# How do I correct Hall data on a GaN film for a degenerate layer underneath it?

**Question**

I have an $n$-type GaN film on an insulating substrate, with a thin degenerate $n$-type layer at the interface between the two. The contacts reach both the film and that layer. I want the film's own low-field mobility at 20 K, where its electrons are nearly frozen out on the donors. I expected the Hall density to be the sum of the two sheet densities, but I have been told to use

$$\mu_H=\frac{n_1\mu_1^2+n_2\mu_2^2}{n_1\mu_1+n_2\mu_2},\qquad n_H=\frac{(n_1\mu_1+n_2\mu_2)^2}{n_1\mu_1^2+n_2\mu_2^2}.$$

Where do the squared mobilities come from? How do I solve these equations for the film, and how accurate must my readings be when the film has so few electrons left?

**Answer**

The sideways current that the magnetic field drives in a layer is proportional to the layer's conductance times the tangent of its Hall angle. Each of these contains one factor of the mobility, which gives the square. The two layers share one Hall field, and that field has to cancel the sum of their sideways currents. The steps below turn this into your two formulas, invert them, and find how errors in the readings pass into the result.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge, and mobilities are positive. Index 1 denotes the film and index 2 the degenerate layer.

1. **Geometry.** The sample is a Hall bar of width $W$ carrying a current $I$ along $x$. The axes $x,y,z$ are right-handed, with $z$ normal to the layers, and the magnetic field is $\mathbf B=B\hat{\mathbf z}$ with $B>0$. Each layer is uniform. Its sheet density $n_i$ is its volume density of mobile electrons times its thickness. The substrate carries no current.

2. **Electrical connection.** Current can pass from one layer to the other at the contacts and along the side edges, and the zones in which it does so are treated as having zero width. Between the voltage probes the state is steady and the electric field does not depend on $x$ or $y$. No current leaves through the sides of the bar.

3. **Carriers.** Both layers conduct by electrons of charge $-e$ that obey the Drude equation of motion. Layer $i$ has one isotropic effective mass $m_i$ and one momentum relaxation time $\tau_i$, so its mobility is $\mu_i=e\tau_i/m_i$. Neither $n_i$ nor $\mu_i$ depends on the applied electric or magnetic field.

4. **Temperature dependence.** For the degenerate layer, $n_2$ and $\mu_2$ are independent of temperature over the range used. For the film, $n_1$ tends to zero on cooling while $\mu_1$ stays bounded. This premise is first needed in Step 6.

Let $\mathbf K$ be the sheet current density, the current per unit width, so that $I=K_xW$. The potential drop between two probes a distance $L$ apart along the bar is $V_x=E_xL$. The Hall voltage, the potential at $y=0$ minus that at $y=W$, is $V_H=E_yW$. The two measured quantities are the sheet resistance and the sheet Hall coefficient,

$$R_\square=\frac{V_xW}{IL}=\frac{E_x}{K_x},\qquad R_H=\frac{V_H}{IB}=\frac{E_y}{K_xB}. \tag{1}$$

The Hall density and the Hall mobility are defined from them by

$$n_H(B)=-\frac{1}{eR_H},\qquad \mu_H(B)=-\frac{R_H}{R_\square}. \tag{2}$$

Written without an argument, $n_H$ and $\mu_H$ mean the limits of these quantities as $B\to0$.

## Step 1: Both layers feel the same in-plane field

In a steady state Faraday's law gives $\nabla\times\mathbf E=0$. Two of its components read

$$\frac{\partial E_x}{\partial z}=\frac{\partial E_z}{\partial x},\qquad \frac{\partial E_y}{\partial z}=\frac{\partial E_z}{\partial y}.$$

Both right-hand sides vanish by premise 2. Hence $E_x$ and $E_y$ do not change with depth, and a single pair $(E_x,E_y)$ acts on both layers. A built-in field $E_z(z)$ at the interface does not alter this conclusion, because it has no derivative along $x$ or $y$.

## Step 2: The current in one layer

The drift velocity $\mathbf v$ in layer $i$ obeys

$$m_i\frac{d\mathbf v}{dt}=-e(\mathbf E+\mathbf v\times\mathbf B)-\frac{m_i\mathbf v}{\tau_i}.$$

Set the left side to zero and multiply by $\tau_i/m_i$. This gives $\mathbf v=-\mu_i(\mathbf E+\mathbf v\times\mathbf B)$. Since $\mathbf v\times\mathbf B=(v_yB,\,-v_xB,\,0)$, the in-plane components are

$$v_x=-\mu_iE_x-\mu_iB\,v_y,\qquad v_y=-\mu_iE_y+\mu_iB\,v_x.$$

Inserting the second equation into the first gives $v_x(1+\mu_i^2B^2)=-\mu_i(E_x-\mu_iBE_y)$. Inserting the first into the second gives $v_y(1+\mu_i^2B^2)=-\mu_i(E_y+\mu_iBE_x)$. The sheet current of the layer is $\mathbf K_i=-en_i\mathbf v$, so

$$K_{i,x}=\frac{en_i\mu_i}{1+\mu_i^2B^2}\,(E_x-\mu_iBE_y),\qquad K_{i,y}=\frac{en_i\mu_i}{1+\mu_i^2B^2}\,(E_y+\mu_iBE_x). \tag{3}$$

The current is turned away from the electric field by the Hall angle, whose tangent is $\mu_iB$. To first order in $B$, the sideways current driven by $E_x$ is $en_i\mu_i^2BE_x$. This is the term that carries the squared mobility.

If layer $i$ were alone, the condition $K_{i,y}=0$ would give $E_y=-\mu_iBE_x$ and then $K_{i,x}=en_i\mu_iE_x$. Definitions (1) and (2) would return $n_H(B)=n_i$ and $\mu_H(B)=\mu_i$ at any field. The Hall factor of a layer is the ratio of its own Hall mobility to its drift mobility, so premise 3 makes both Hall factors equal to one.

## Step 3: Add the currents and close the sides

By Step 1 the same $E_x$ and $E_y$ enter (3) for both layers. The total sheet current is therefore

$$K_x=SE_x-AE_y,\qquad K_y=AE_x+SE_y, \tag{4}$$

with

$$S=e\sum_{i=1}^{2}\frac{n_i\mu_i}{1+\mu_i^2B^2},\qquad A=eB\sum_{i=1}^{2}\frac{n_i\mu_i^2}{1+\mu_i^2B^2}. \tag{5}$$

No current leaves through the sides, so $K_y=0$. This condition applies to the sum and not to each layer separately, because the layers can exchange current at the edges. It fixes the Hall field, and with it the current along the bar:

$$E_y=-\frac{A}{S}E_x,\qquad K_x=\frac{S^2+A^2}{S}E_x.$$

From (1),

$$R_\square=\frac{S}{S^2+A^2},\qquad R_H=-\frac{A}{B\,(S^2+A^2)}.$$

The Hall coefficient is negative, and the definitions (2) give the positive quantities

$$n_H(B)=\frac{B\,(S^2+A^2)}{eA},\qquad \mu_H(B)=\frac{A}{BS}. \tag{6}$$

## Step 4: The low-field limit and its error

Define the sums

$$M_k=n_1\mu_1^k+n_2\mu_2^k,\qquad k=0,1,2,$$

and the common denominator $D=(1+\mu_1^2B^2)(1+\mu_2^2B^2)$. Putting the two terms of each sum in (5) over $D$ gives

$$S=\frac{eM_1(1+c_1B^2)}{D},\qquad c_1=\frac{n_1\mu_1\mu_2^2+n_2\mu_2\mu_1^2}{M_1},$$

$$A=\frac{eBM_2(1+c_2B^2)}{D},\qquad c_2=\frac{\mu_1^2\mu_2^2M_0}{M_2}.$$

To find $S^2+A^2$, combine the two sums into one complex number, with $\mathrm i$ the imaginary unit:

$$S+\mathrm iA=\frac{en_1\mu_1}{1-\mathrm i\mu_1B}+\frac{en_2\mu_2}{1-\mathrm i\mu_2B}=\frac{e\,(M_1-\mathrm i\mu_1\mu_2M_0B)}{(1-\mathrm i\mu_1B)(1-\mathrm i\mu_2B)}.$$

Its squared modulus is

$$S^2+A^2=\frac{e^2M_1^2(1+c_3B^2)}{D},\qquad c_3=\frac{\mu_1^2\mu_2^2M_0^2}{M_1^2}.$$

The denominator $D$ cancels in (6), which leaves

$$n_H(B)=\frac{M_1^2}{M_2}\,\frac{1+c_3B^2}{1+c_2B^2},\qquad \mu_H(B)=\frac{M_2}{M_1}\,\frac{1+c_2B^2}{1+c_1B^2}. \tag{7}$$

As $B\to0$ the last factor in each expression tends to one, and

$$\boxed{\;\mu_H=\frac{n_1\mu_1^2+n_2\mu_2^2}{n_1\mu_1+n_2\mu_2},\qquad n_H=\frac{(n_1\mu_1+n_2\mu_2)^2}{n_1\mu_1^2+n_2\mu_2^2}\;} \tag{8}$$

These are the formulas in the question.

Equation (7) also says how low the field has to be. Let $\mu_>$ be the larger and $\mu_<$ the smaller of the two mobilities. The coefficient $c_1$ is a weighted mean of $\mu_1^2$ and $\mu_2^2$, so $c_1\le\mu_>^2$. The inequalities $M_2\ge\mu_<^2M_0$ and $M_1\ge\mu_<M_0$ give $c_2\le\mu_>^2$ and $c_3\le\mu_>^2$. Each bracket $1+c_kB^2$ thus lies between $1$ and $1+\mu_>^2B^2$, and

$$\frac{1}{1+\mu_>^2B^2}\le\frac{n_H(B)}{n_H}\le1+\mu_>^2B^2. \tag{9}$$

The same bounds hold for $\mu_H(B)/\mu_H$. So (8) is valid under premises 1 to 3 when $\mu_>^2B^2\ll1$, with a relative error of at most $\mu_>^2B^2$.

## Step 5: Why the densities do not add

At zero field the sheet conductance is $eM_1$, and layer $i$ carries the fraction $w_i=n_i\mu_i/M_1$ of the current. The first formula in (8) can be written

$$\mu_H=w_1\mu_1+w_2\mu_2,\qquad w_1+w_2=1.$$

The Hall mobility is the mean of the two mobilities weighted by the shares of the current, and it lies between $\mu_1$ and $\mu_2$.

For the density, multiply out $M_0M_2-M_1^2$. The terms in $n_1^2$ and $n_2^2$ cancel, and what remains is $n_1n_2(\mu_1^2+\mu_2^2-2\mu_1\mu_2)$. Dividing by $M_2$ gives

$$n_1+n_2-n_H=\frac{n_1n_2(\mu_1-\mu_2)^2}{n_1\mu_1^2+n_2\mu_2^2}\ge0. \tag{10}$$

The Hall density equals the sum you expected if the mobilities are equal or one layer is empty. In every other case it is smaller.

The same mobility difference governs the sideways currents. Put $E_y=-\mu_HBE_x$ into (3), keep the first order in $B$, and use $\mu_1-\mu_H=w_2(\mu_1-\mu_2)$:

$$K_{1,y}=-K_{2,y}=eBE_x\,\frac{n_1\mu_1\,n_2\mu_2}{M_1}\,(\mu_1-\mu_2). \tag{11}$$

The shared Hall field is too weak to balance the magnetic force on the faster electrons and too strong for the slower ones. A current therefore crosses the bar in one layer and returns in the other.

## Step 6: Solving for the film

Equations (8) and (2) show that the low-field readings determine $M_1$ and $M_2$:

$$M_1=n_H\mu_H=\frac{1}{eR_\square},\qquad M_2=n_H\mu_H^2=-\frac{R_H}{eR_\square^2}. \tag{12}$$

These two quantities are additive over the layers, so the degenerate layer can be subtracted from each. The film's parts are

$$X=n_1\mu_1=n_H\mu_H-n_2\mu_2,\qquad Y=n_1\mu_1^2=n_H\mu_H^2-n_2\mu_2^2.$$

Since $\mu_1=Y/X$ and $n_1=X^2/Y$, the correction is

$$\boxed{\;\mu_1=\frac{n_H\mu_H^2-n_2\mu_2^2}{n_H\mu_H-n_2\mu_2},\qquad n_1=\frac{(n_H\mu_H-n_2\mu_2)^2}{n_H\mu_H^2-n_2\mu_2^2}\;} \tag{13}$$

A solution with positive $n_1$ and $\mu_1$ exists if and only if $X>0$ and $Y>0$, and it is then unique. For a film of thickness $d$ the volume density is $n_1/d$.

One pair of readings cannot fix four unknowns, so $n_2$ and $\mu_2$ must come from a second pair. Introduce the conductance ratio and the mobility ratio

$$s=\frac{n_1\mu_1}{n_2\mu_2},\qquad \kappa=\frac{\mu_1}{\mu_2}.$$

Then $M_1=n_2\mu_2(1+s)$ and $M_2=n_2\mu_2^2(1+\kappa s)$, and (8) becomes

$$\mu_H=\mu_2\,\frac{1+\kappa s}{1+s},\qquad n_H=n_2\,\frac{(1+s)^2}{1+\kappa s}. \tag{14}$$

By premise 4 both $s$ and $\kappa s$ tend to zero on cooling, so $\mu_H\to\mu_2$ and $n_H\to n_2$. The second pair is therefore read at a colder reference temperature, where the ratios have the values $s'$ and $\kappa'$. By the same premise the degenerate layer contributes equally to $M_1$ at the two temperatures, and likewise to $M_2$. When the Hall density and Hall mobility at the reference temperature are used as $n_2$ and $\mu_2$ in (13), the film's residual contributions at that temperature are subtracted too, so $X$ and $Y$ are replaced by

$$X\left(1-\frac{s'}{s}\right),\qquad Y\left(1-\frac{\kappa's'}{\kappa s}\right).$$

The two conditions for a reference are thus $s'\ll s$ and $\kappa's'\ll\kappa s$.

For $\kappa>1$ the product $\kappa s=(n_1/n_2)\kappa^2$ is larger than $s$. A film can hold a very small fraction of the electrons and still shift the Hall reading, because each of its electrons counts $\kappa^2$ times as much in $M_2$ as an electron of the degenerate layer. The direction of the shift follows from (14):

$$n_H-n_2=n_2\,\frac{s\,(2+s-\kappa)}{1+\kappa s}. \tag{15}$$

For $0<s<\kappa-2$, adding electrons to the film brings the Hall density *below* that of the degenerate layer alone.

The plot below compares the Hall density from (14) with the sum $n_1+n_2$, both in units of $n_2$, as $s$ varies at the fixed mobility ratio $\kappa$ = 20 of the numerical illustration further on. The sum only rises, whereas the Hall density falls to a minimum of 0.19 times $n_2$ where the two layers conduct about equally, and returns to $n_2$ at $s=\kappa-2$. At the illustration's working point, $s$ = 0.00513, the sum is indistinguishable from $n_2$, but the Hall density is already 8.4 % lower.

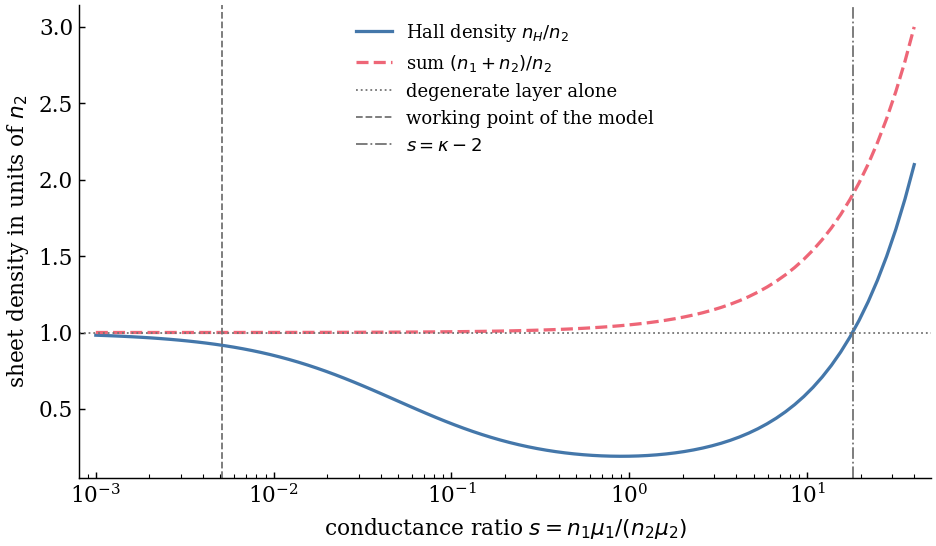

## Step 7: How errors in the readings propagate

Let $R_\square$ and $R_H$ have small relative errors $\epsilon_R$ and $\epsilon_H$ at the working temperature, and $\epsilon_R'$ and $\epsilon_H'$ at the reference temperature. Write $\Delta_R=\epsilon_R-\epsilon_R'$ and $\Delta_H=\epsilon_H-\epsilon_H'$. To first order, (12) gives

$$\frac{\delta M_1}{M_1}=-\epsilon_R,\qquad \frac{\delta M_2}{M_2}=\epsilon_H-2\epsilon_R,$$

and the same relations with primes hold for the reference values $n_2\mu_2$ and $n_2\mu_2^2$.

In the difference $X$, the first term is $(1+1/s)X$ and the subtracted term is $X/s$. In $Y$ the corresponding factors are $1+1/(\kappa s)$ and $1/(\kappa s)$. Weighting each relative error by its factor gives

$$\frac{\delta X}{X}=-\epsilon_R-\frac{\Delta_R}{s},\qquad \frac{\delta Y}{Y}=\epsilon_H-2\epsilon_R+\frac{\Delta_H-2\Delta_R}{\kappa s}.$$

Finally, $\delta\mu_1/\mu_1=\delta Y/Y-\delta X/X$ and $\delta n_1/n_1=2\,\delta X/X-\delta Y/Y$, so

$$\frac{\delta\mu_1}{\mu_1}=\epsilon_H-\epsilon_R+\frac{\Delta_H}{\kappa s}+\left(1-\frac{2}{\kappa}\right)\frac{\Delta_R}{s}, \tag{16}$$

$$\frac{\delta n_1}{n_1}=-\epsilon_H-\frac{\Delta_H}{\kappa s}-2\left(1-\frac{1}{\kappa}\right)\frac{\Delta_R}{s}. \tag{17}$$

These expansions require $|\delta X|\ll X$ and $|\delta Y|\ll Y$. A relative error common to both temperatures, such as a wrong value of $W/L$, has $\Delta_R=\Delta_H=0$ and is not amplified. An error that differs between the two temperatures is multiplied by factors proportional to $1/s$, which grow without bound as the film freezes out.

## Numerical illustration at 20 K

Take a model of the GaN film and its interface layer. All parameters in the following table are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Film thickness $d$ | 20 µm |
| Donor density $N_D$ | 10¹⁷ cm⁻³ |
| Compensating acceptor density $N_A$ | 2 × 10¹⁶ cm⁻³ |
| Donor binding energy $E_D$ | 15 meV |
| Donor degeneracy factor $g$ | 2 |
| Effective mass $m$ in both layers, in free-electron masses | 0.2 |
| Film mobility $\mu_1$, at both temperatures | 1000 cm²/(V s) |
| Interface layer thickness $d_2$ | 20 nm |
| Interface sheet density $n_2$ | 10¹⁴ cm⁻² |
| Interface mobility $\mu_2$ | 50 cm²/(V s) |

The working temperature is 20 K, the reference temperature is 10 K, and the field is 0.1 T. Then $\mu_>^2B^2$ is 1.0 × 10⁻⁴, which bounds the relative error of (8).

Treated as a three-dimensional electron gas with a parabolic band, the interface layer has the Fermi energy $E_F=\hbar^2(3\pi^2n_2/d_2)^{2/3}/(2m)$, or 247 meV. This is 144 times $k_BT$ at the working temperature, so the layer is degenerate.

**Electrons left in the film.** Take the film to be neutral throughout, with all acceptors ionised, and let electrons bound to donors carry no current. With the chemical potential $\zeta$ measured from the conduction-band edge, Boltzmann statistics in a parabolic, spin-degenerate band give the volume density

$$n_v=N_Ce^{\zeta/k_BT},\qquad N_C=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The density of ionised donors is

$$N_D^+=\frac{N_D}{1+g\,e^{(\zeta+E_D)/k_BT}}=\frac{N_D}{1+n_v/Q},\qquad Q=\frac{N_C}{g}\,e^{-E_D/k_BT}.$$

Neutrality, $n_v+N_A=N_D^+$, becomes $n_v^2+(N_A+Q)\,n_v-Q(N_D-N_A)=0$. Its positive root is

$$n_v=\frac{2Q(N_D-N_A)}{N_A+Q+\sqrt{(N_A+Q)^2+4Q(N_D-N_A)}}.$$

At 20 K this gives 1.28 × 10¹³ cm⁻³. The ratio $n_v/N_C$ is 3.3 × 10⁻⁴, consistent with Boltzmann statistics. The fraction of the $N_D-N_A$ available electrons that is in the band is 1.6 × 10⁻⁴, so the film is nearly frozen out. Its sheet density $n_1=n_vd$ is 2.5636 × 10¹⁰ cm⁻².

The mobility ratio $\kappa$ is 20, the conductance ratio $s$ is 0.00513, and $\kappa s$ is 0.103. The film carries 0.51 % of the current but supplies 9.3 % of $M_2$. At 10 K the product $\kappa's'$ is 6.0 × 10⁻⁶. Since $\kappa'=\kappa$ in the model, $s'/s$ and $\kappa's'/(\kappa s)$ both equal 5.9 × 10⁻⁵, so that temperature meets both conditions for a reference.

**The readings.** The finite-field formulas (7), with (2), give the following values.

| Quantity | At 10 K | At 20 K |
|---|---|---|
| $R_\square$ in Ω | 1248.30 | 1241.93 |
| $R_H$ in Ω/T | -6.2415 | -6.8115 |
| $n_H(B)$ in cm⁻² | 9.9999 × 10¹³ | 9.1632 × 10¹³ |
| $\mu_H(B)$ in cm²/(V s) | 50.000 | 54.846 |

On warming, the total number of mobile electrons rises while the Hall density falls by 8.4 %, in the direction that (15) requires for $s<\kappa-2$. If the reading at 20 K were attributed to the film alone, it would overstate the film's density by a factor of 3600 and understate its mobility by a factor of 18. If it were attributed to the degenerate layer alone, it would overstate $\mu_2$ by 9.7 %.

**The correction.** Use the unrounded values at 10 K as $n_2$ and $\mu_2$, and those at 20 K as $n_H$ and $\mu_H$. Equation (13) returns a film mobility of 999.99 cm²/(V s) and a film sheet density of 2.5633 × 10¹⁰ cm⁻². Both agree with the model's values to better than one part in a thousand. The remaining differences come from the finite field and from the electrons still in the film at the reference temperature.

**The accuracy required.** In (16), $\Delta_H$ is multiplied by 9.75 and $\Delta_R$ by 176. Suppose that the sheet resistance at 20 K is read too high by an assumed 0.01 %, with the other three readings correct. By (16) and (17), the extracted film mobility is then too high by 1.7 % and the extracted density too low by 3.7 %. If the same reading is too high by the fraction $s$, here 0.51 %, the apparent $M_1$ equals $n_2\mu_2$, the difference $X$ vanishes, and (13) gives no finite film mobility.